# Watson's theorem and the Jost factor: limits and scaling

**Problem.** A weak source emits an electron of mass $m$ and energy $E=\hbar^2k^2/2m$. Find the amplitude's phase, the rate's limits, and numbers for a sodium-like model. Assume nonrelativistic, spinless motion in a real central potential, time-reversal invariance, and one open channel per angular momentum $l$.

## 1. Phase and enhancement

To first order in the source, the $S$ matrix linking the initial state and channel $l$ has diagonal elements $1$ and $e^{2i\delta_l}$. In a time-reversal-invariant basis both off-diagonal elements equal $iM_l$. Unitarity makes the rows orthogonal, which gives Watson's theorem:

$$M_l=e^{2i\delta_l}M_l^*,\qquad \arg M_l=\delta_l\pmod\pi .$$

For a bounded short-range potential, normalise the regular solution $\varphi_l$ like the free one at the origin. Its asymptote $|F_l|\sin(kr-l\pi/2+\delta_l)$ defines the Jost function $F_l=|F_l|e^{-i\delta_l}$. The scattering wave is $\varphi_l/F_l$, so a point source gives $M_l=M_l^{\rm free}/F_l$: the rate is multiplied by $|F_l|^{-2}$.

## 2. Short-range s wave

Take $V=-(\hbar^2/m)W'$, with $W=w'/w$, $w=\beta\cosh\beta r-\kappa\sinh\beta r$ and $|\kappa|<\beta$. Substitution verifies the outgoing solution $f=e^{ikr}(k+iW)/(k+i\beta)$. Then $F_0=f(0)=(k-i\kappa)/(k+i\beta)$, and

$$|F_0|^{-2}=\frac{k^2+\beta^2}{k^2+\kappa^2},\qquad \delta_0=\arctan\frac\kappa k+\arctan\frac\beta k .$$

Both are dimensionless functions of $k/\beta$ and $\kappa/\beta$. The scattering length, defined by $k\cot\delta_0\to-1/a$, is $a=1/\kappa+1/\beta$. For $|\kappa|\ll\beta$, expansion gives three regimes:

| Regime | Enhancement | $\delta_0$ modulo $\pi$ |
|---|---|---|
| $k\ll\lvert\kappa\rvert$ | $(\beta/\kappa)^2[1-k^2(\kappa^{-2}-\beta^{-2})]$ | $-ka$ |
| $\lvert\kappa\rvert\ll k\ll\beta$ | $(\beta/k)^2[1+k^2/\beta^2-\kappa^2/k^2]$ | $\pi/2+\kappa/k-k/\beta$ |
| $k\gg\beta$ | $1+(\beta^2-\kappa^2)/k^2$ | $(\beta+\kappa)/k$ |

Since $\kappa=a^{-1}[1+1/(\beta a)+\dots]$, the conditions $\beta|a|\gg1$ and $k\ll\beta$ yield

$$|F_0|^{-2}\simeq\frac{\beta^2}{k^2+1/a^2}.$$

For assumed values $\beta$ = 10 nm⁻¹ and $a$ = 2 nm, the threshold enhancement is 361. The crossovers $k=|\kappa|$ and $k=\beta$ lie at 10.6 meV and 3.81 eV.

A fall roughly as $k^{-2}$ between these two crossovers joins the threshold plateau to the free value $1$ in the plot of $|F_0|^{-2}$ against $k$, drawn for $\beta$ = 10 nm⁻¹ and $a$ = 2 nm. The scattering-length form $\beta^2/(k^2+1/a^2)$ follows the exact curve for $k\ll\beta$, though its plateau lies at 400 instead of 361. It fails as $k$ approaches $\beta$ and keeps falling where the exact result levels off.

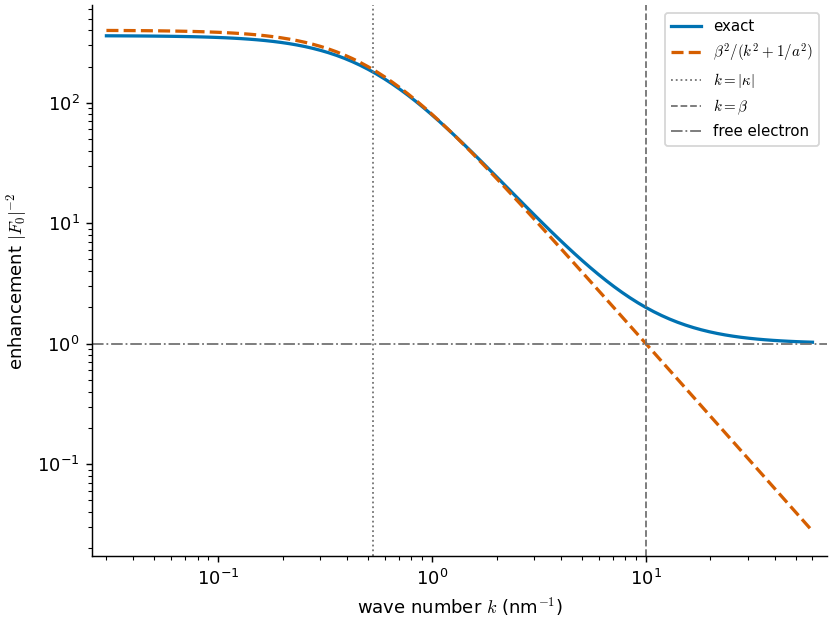

## 3. Coulomb tail and quantum defect

Photoionisation leaves an ion, so the short-range premise fails. With Bohr radius $a_0$ and Rydberg energy $\mathrm{Ry}$, take the model

$$V=-\mathrm{Ry}\left[\frac{2a_0}{r}+\mu(2l+1-\mu)\frac{a_0^2}{r^2}\right].$$

This is the hydrogen problem with $l$ replaced by $\lambda=l-\mu>-1/2$, the regular solution starting as $r^{\lambda+1}$. Its levels are $-\mathrm{Ry}/(n-\mu)^2$, so $\mu$ is the quantum defect. Energy enters through $q=ka_0=\sqrt{E/\mathrm{Ry}}$.

Write the asymptote as $\sin(kr-l\pi/2+q^{-1}\ln2kr+\sigma_l+\delta_l)$, with $\sigma_l=\operatorname{Im}\ln\Gamma(l+1-i/q)$. Watson's phase is now $\sigma_l+\delta_l$. Comparison with the Coulomb function of order $\lambda$ gives

$$\delta_l=\frac{\pi\mu}{2}+\sigma_\lambda-\sigma_l .$$

For a point source of fixed strength, the rate follows the squared coefficient of $r^{\lambda+1}$ in the energy-normalised Coulomb function. Relative to its finite threshold value it is

$$R=\frac{q^{2\lambda+1}e^{\pi/q}}{2\pi}\,|\Gamma(\lambda+1-i/q)|^2 .$$

For $q\to0$, Stirling's series gives

$$\delta_l\simeq\pi\mu-\tfrac12\mu(2l+1-\mu)q,\qquad R\simeq1+\tfrac16\lambda(\lambda+1)(2\lambda+1)q^2 .$$

The term linear in $q$ is proportional to the strength of the model's $r^{-2}$ tail. For $q\to\infty$, Taylor expansion with $\psi=\Gamma'/\Gamma$ gives

$$\delta_l\simeq\frac{\pi\mu}{2}+\frac{\psi(l+1)-\psi(\lambda+1)}{q},\qquad R\simeq\frac{\Gamma(\lambda+1)^2}{2\pi}\,q^{2\lambda+1}\left(1+\frac\pi q\right).$$

## 4. Sodium-like numbers

Dipole absorption from an s state selects $l=1$. With an assumed $\mu$ = 0.85, the model gives:

| $E$ (eV) | $\delta_1$ (rad) | $\sigma_1+\delta_1$ (rad) | $R$ |
|---|---|---|---|
| 0.1 | 2.59 | -16.66 | 1.000 |
| 1 | 2.43 | -0.77 | 1.003 |
| 10 | 2.03 | 1.45 | 1.030 |
| 100 | 1.61 | 1.45 | 1.352 |

The phase $\delta_1$ runs from $\pi\mu$ = 2.67 rad at threshold to $\pi\mu/2$ = 1.34 rad at high energy. Its crossover, the midpoint $3\pi\mu/4$, lies at $q$ = 0.921, or $E$ = 11.5 eV.